\section*{Question: How fast do atoms move through the grain boundaries of a wide metal line?}

I am modelling a wide metal line that runs at 300 $^\circ$C. Its grains are columns with regular hexagonal outlines, all of the same flat-to-flat width $d=$ 500 nm. In the model, atoms move only along the grain boundaries, and all boundaries have the same thickness $\delta$ and the same diffusivity $D_{\rm gb}$.

The boundaries cover a fraction $2\delta/d$ of the film area, so I multiplied $D_{\rm gb}$ by this fraction to get the effective diffusivity of the line. Is that right? Does the answer depend on how the hexagons are turned relative to the current? And what drift does it give under an electromigration force?

\section*{Answer}

Your estimate is too large by a factor of 2. The network has
\begin{equation}
D_{\rm eff}=\frac{\delta D_{\rm gb}}{d},
\end{equation}
and this value is the same for every direction in the film plane. The area fraction counts every boundary as if it lay along the current.

\textbf{Conventions.} The film has thickness $h$ and lies in the $xy$ plane, and the boundaries stand perpendicular to it. $C$ is the number of atoms per volume, taken as equal in grains and boundaries. The potential $\Phi=\mu-\mathbf F\cdot\mathbf r$ combines the chemical potential $\mu$ of an atom with a uniform force $\mathbf F$ on it. By the Nernst--Einstein relation, the number of atoms per time that pass along one boundary is
\begin{equation}
I=-\kappa\,\frac{\partial\Phi}{\partial \ell},\qquad
\kappa=\frac{h\,\delta\, C D_{\rm gb}}{k_{\rm B}T},
\end{equation}
where $\ell$ is the distance along the boundary. The effective diffusivity is defined by the flux density $\mathbf J$ averaged over the whole film, grains included:
\begin{equation}
\mathbf J=\frac{C D_{\rm eff}}{k_{\rm B}T}\,\mathbf G,
\end{equation}
where $\mathbf G$ is the mean of $-\nabla\Phi$.

\textbf{Premises.} The flow is steady. Boundaries are treated as lines that carry the flux $I$, they neither gain nor lose atoms along their length, and the triple junctions add no resistance. Grains, film surfaces and side walls carry no flux.

\subsection*{Problem 1: How much boundary is there?}

\textit{Find the boundary length per film area, and the effective diffusivity that would follow if all of it lay along the current.}

\textbf{Solution.} A regular hexagon of flat-to-flat width $d$ has side $s$ and area $A$ given by
\begin{equation}
s=\frac{d}{\sqrt3},\qquad A=\frac{\sqrt3}{2}\,d^2 .
\end{equation}
Each of its six sides is shared by two grains, so each grain owns a length $3s=\sqrt3\,d$. The length per area is
\begin{equation}
\lambda=\frac{3s}{A}=\frac{2}{d}.
\end{equation}
Multiplication by $\delta$ gives your area fraction $2\delta/d$.

This product counts the overlaps at the triple junctions more than once. If the boundary material is centred on the lines, the interior of each grain is a hexagon of width $d-\delta$, and the covered fraction is
\begin{equation}
1-\left(1-\frac{\delta}{d}\right)^2=\frac{2\delta}{d}-\frac{\delta^2}{d^2}.
\end{equation}
The line network keeps the term of first order in $\delta/d$.

Now lay the same length out as straight lines parallel to $\mathbf G$. A cross-section then meets $\lambda$ lines per unit width, and each carries $\kappa G$. Division by the thickness gives $J=\lambda\kappa G/h$, hence
\begin{equation}
D_{\parallel}=\frac{2\,\delta D_{\rm gb}}{d}.
\end{equation}
This is your estimate. What remains is to find the flux when the same length forms hexagons.

\subsection*{Problem 2: What potential does the honeycomb settle into?}

\textit{Show that a potential that falls linearly across the film balances the flux at every triple junction, whatever the direction of $\mathbf G$. Show also that no other periodic pattern has the same mean gradient.}

\textbf{Solution.} Try $\Phi=-\mathbf G\cdot\mathbf r$. Along a straight boundary with unit vector $\mathbf t$ the flux is
\begin{equation}
I=\kappa\,\mathbf G\cdot\mathbf t ,
\end{equation}
which is constant along the boundary, as steady flow demands. Three boundaries leave each junction, with unit vectors $\mathbf t_1,\mathbf t_2,\mathbf t_3$ at mutual angles of $2\pi/3$. These vectors add up to zero, so the total outflow is
\begin{equation}
\kappa\,\mathbf G\cdot(\mathbf t_1+\mathbf t_2+\mathbf t_3)=0 .
\end{equation}
Every junction is balanced, for every direction of $\mathbf G$.

For uniqueness, let $-\mathbf G\cdot\mathbf r+u$ be a second solution, where $u$ repeats from one block of grains to the next. Both solutions conserve flux, so their difference $u$ does too. At each junction $i$ with neighbours $j$,
\begin{equation}
\sum_j (u_i-u_j)=0 .
\end{equation}
Multiply by $u_i$ and add up all junctions of a block. Each boundary appears once from either end, and the two contributions combine to a square:
\begin{equation}
\sum_{\rm boundaries}(u_i-u_j)^2=0 .
\end{equation}
Every term must vanish, so $u$ has the same value at all junctions of the connected network. A constant does not change the flux, and the linear potential is the solution.

This has a direct meaning for electromigration. Under a uniform force $\mathbf F$ with uniform $\mu$, the potential is already linear, with $\mathbf G=\mathbf F$. Atoms therefore neither pile up nor run short at the triple junctions of this network.

\subsection*{Problem 3: What is the effective diffusivity?}

\textit{Average the boundary fluxes over the film and find $D_{\rm eff}$ for any direction of $\mathbf G$.}

\textbf{Solution.} Flux is conserved and the pattern repeats, so the average of the flux density over the film equals the net flux per cross-sectional area. One grain owns three boundaries, one of each orientation. A boundary of length $s$ with flux $I_i$ along $\mathbf t_i$ contributes $s I_i\mathbf t_i$ to the volume integral of the flux density. The volume per grain is $hA$, so
\begin{equation}
\mathbf J=\frac{s\,\kappa}{hA}\sum_{i=1}^{3}\mathbf t_i\,(\mathbf t_i\cdot\mathbf G).
\end{equation}
Let the boundaries make the angles $\theta_i=\theta+2\pi i/3$ with the $x$ axis. The sums that enter are
\begin{equation}
\sum_i\cos^2\theta_i=\sum_i\sin^2\theta_i=\frac32,\qquad
\sum_i\sin\theta_i\cos\theta_i=0 ,
\end{equation}
because the terms in $\cos2\theta_i$ and $\sin2\theta_i$ cancel over three equally spaced angles. The sum over boundaries thus turns $\mathbf G$ into $\tfrac32\mathbf G$ for every $\theta$. The flux is parallel to the driving force, and turning the hexagons changes nothing. With $\kappa$, $s$ and $A$ inserted,
\begin{equation}
D_{\rm eff}=\delta D_{\rm gb}\,\frac{3s}{2A}=\frac{\delta D_{\rm gb}}{d}=\frac{D_\parallel}{2}.
\end{equation}

The factor $1/2$ is the mean of $\cos^2$ over the three orientations. One cosine enters because a tilted boundary feels a part of the driving force. The other enters because a part of its flux points along that force.

How does the diffusivity along the driving force change when the boundaries are turned? The plot compares straight parallel boundaries at an angle $\theta$ to $\mathbf G$ with a honeycomb that has one of its three orientations at this angle, both with the same boundary length per area $2/d$. The parallel lines fall as $\cos^2\theta$ from your area-fraction estimate at $\theta=0$ to zero, while the honeycomb stays at half the estimate for every angle.

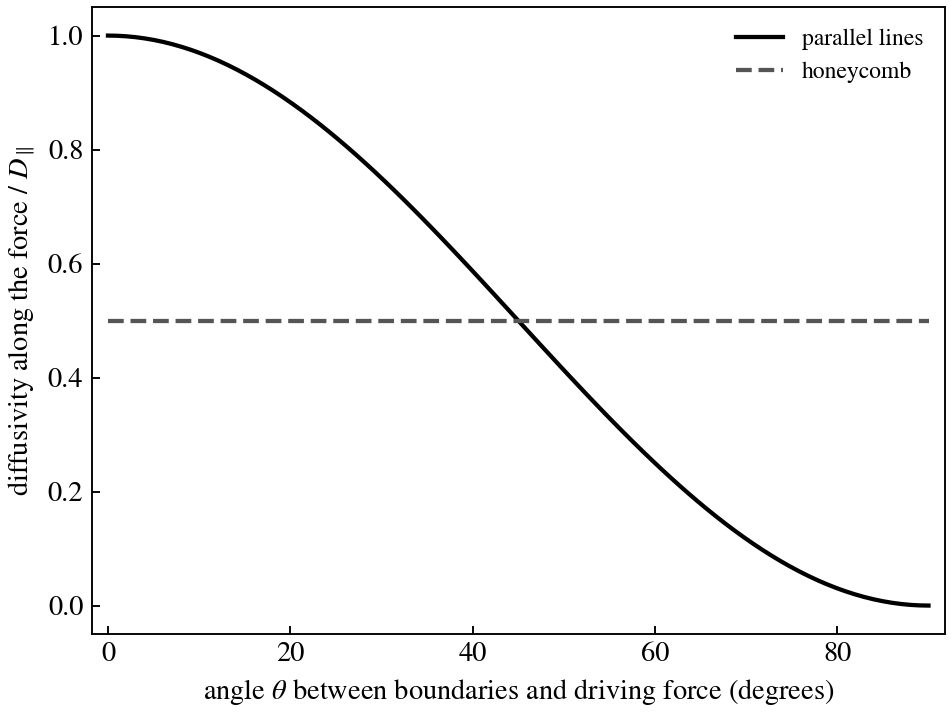

\subsection*{Problem 4: Does the boundary length alone fix the answer?}

\textit{Replace the hexagons by square grains of side $d$, laid like bricks: each row is shifted by $d/2$ against the next. Find the effective diffusivities along and across the rows.}

\textbf{Solution.} Each square owns half of its perimeter, $2d$, on an area $d^2$. The length per area is again $2/d$.

\emph{Along the rows.} The linear potential drives a flux $\kappa G$ in each of the straight row boundaries, which are spaced by $d$. The cross boundaries lie at constant potential and carry nothing, so all junctions balance. The result is $\delta D_{\rm gb}/d$.

\emph{Across the rows.} Here the linear potential fails. At a T junction the two arms along the row cancel, but the flux in the stem is left over. The atoms must make detours. A flux $I$ comes down a cross boundary of length $d$ and meets the row boundary midway between the next two cross boundaries. By symmetry it splits into two halves, each of which travels a distance $d/2$. The potential drop per row is
\begin{equation}
Gd=\frac{I}{\kappa}\,d+\frac{I}{2\kappa}\,\frac d2=\frac{5}{4}\,\frac{I d}{\kappa},
\end{equation}
so $I=\tfrac45\kappa G$. The cross boundaries are spaced by $d$, which gives
\begin{equation}
D_{\rm across}=\frac45\,\frac{\delta D_{\rm gb}}{d}.
\end{equation}
The same boundary length now gives two different values. Length alone does not fix the diffusivity; the way the boundaries meet enters as well. In the honeycomb, the three unit vectors at each junction add up to zero, so the linear potential holds for every direction of $\mathbf G$.

\subsection*{Problem 5: What do the side walls of the line change?}

\textit{A line runs along $x$, and one third of its boundaries are perpendicular to $x$. Its side walls cut such transverse boundaries at their midpoints. Find $D_{\rm eff}$ of this line.}

\textbf{Solution.} The remaining boundaries form zigzag chains along $x$, inclined by $\pm\pi/6$. Each chain takes up a height $s/2$ and owns half a transverse boundary, $s/2$, on either side. A line with $N$ chains has the width
\begin{equation}
w=N\,\frac{3s}{2}=N\,\frac{\sqrt3}{2}\,d .
\end{equation}
With $\mathbf G$ along $x$, the linear potential drives no flux in the transverse boundaries. The cut ends at the walls therefore meet the condition of zero flux, and the solution of Problem 2 still holds. The uniqueness argument carries over with $u$ periodic along $x$. A cross-section meets each chain once, so the total flux is $N\kappa G\cos(\pi/6)$, and
\begin{equation}
J=\frac{N\kappa G\cos(\pi/6)}{h\,w}=\frac{\kappa G}{h\,d}.
\end{equation}
This is again $D_{\rm eff}=\delta D_{\rm gb}/d$, for every whole number $N\ge1$.

The case $N=2$ can be solved without guessing the potential. Measure $\Phi$ in units of its drop over one period $d$. Set it to zero at a lower junction of the lower chain, at $x=0$. Let $\varphi_1$ belong to the upper junction of that chain at $x=d/2$, $\varphi_2$ to the junction straight above it in the upper chain, and $\varphi_3$ to the upper junction of the upper chain at $x=d$. Flux balance at these three junctions reads
\begin{equation}
\begin{pmatrix}3&-1&0\\-1&3&-2\\0&-2&2\end{pmatrix}
\begin{pmatrix}\varphi_1\\\varphi_2\\\varphi_3\end{pmatrix}
=\begin{pmatrix}-1\\1\\-1\end{pmatrix},
\end{equation}
with the solution $\varphi_1=\varphi_2=-\tfrac12$ and $\varphi_3=-1$. These are the values of the linear potential.

\subsection*{Problem 6: What does this give for your line?}

\textit{Take $d=$ 500 nm, a temperature of 300 $^\circ$C and $N=$ 20 chains in the orientation of Problem 5. Find $D_{\rm eff}$ and the drift under an electromigration force, with uniform $\mu$.}

\textbf{Solution.} The diffusivity, the boundary thickness and the force are assumed parameters of a model metal line, so the results belong to this model:

\begin{itemize}
\item assumed boundary thickness $\delta=$ 0.5 nm;
\item assumed law $D_{\rm gb}=D_0\exp(-Q/k_{\rm B}T)$ with $D_0=$ 0.01 cm$^2$/s and $Q=$ 0.9 eV;
\item assumed effective charge number $Z^*=$ −5 and assumed electric field of magnitude $E=$ 400 V/m along the line.
\end{itemize}

The line is 8660 nm wide. Its boundaries cover the fraction $2\delta/d=$ 0.200 \% of the film area. At $T=$ 573.15 K the boundary diffusivity is 1.22 × 10⁴ nm$^2$/s, and the network gives
\begin{equation}
D_{\rm eff}=\frac{\delta D_{\rm gb}}{d},
\end{equation}
which is 12.2 nm$^2$/s. The estimate from the area fraction would give 24.4 nm$^2$/s.

The force on an atom is $\mathbf F=Z^*e\mathbf E$, where $e$ is the elementary charge. Since $Z^*$ is negative, it points against the field, towards the positive end of the line. Its magnitude is 2000 eV/m. With $\mathbf G=\mathbf F$, the mean drift speed $v=J/C$ is
\begin{equation}
v=\frac{D_{\rm eff}\,|Z^*|\,eE}{k_{\rm B}T},
\end{equation}
which amounts to 1.78 nm per hour. In 1000 hours, the metal that passes a fixed cross-section would fill a piece of the line 1780 nm long. The area-fraction estimate would double this length.

Two scalings follow for the model. At fixed $\delta$, $D_{\rm gb}$ and force, doubling the grain width halves the drift speed. At fixed $d$, $\delta$ and force, $v$ varies as $\exp(-Q/k_{\rm B}T)/(k_{\rm B}T)$, so the slope of its logarithm against inverse temperature gives the apparent activation energy
\begin{equation}
-\frac{\partial\ln v}{\partial(1/k_{\rm B}T)}=Q-k_{\rm B}T ,
\end{equation}
which is 0.851 eV at the temperature of your line. The factor of 2 between the two estimates does not affect this slope, so a fit of the slope cannot reveal it. It enters the absolute drift speed, and there the honeycomb value $\delta D_{\rm gb}/d$ is the one to use.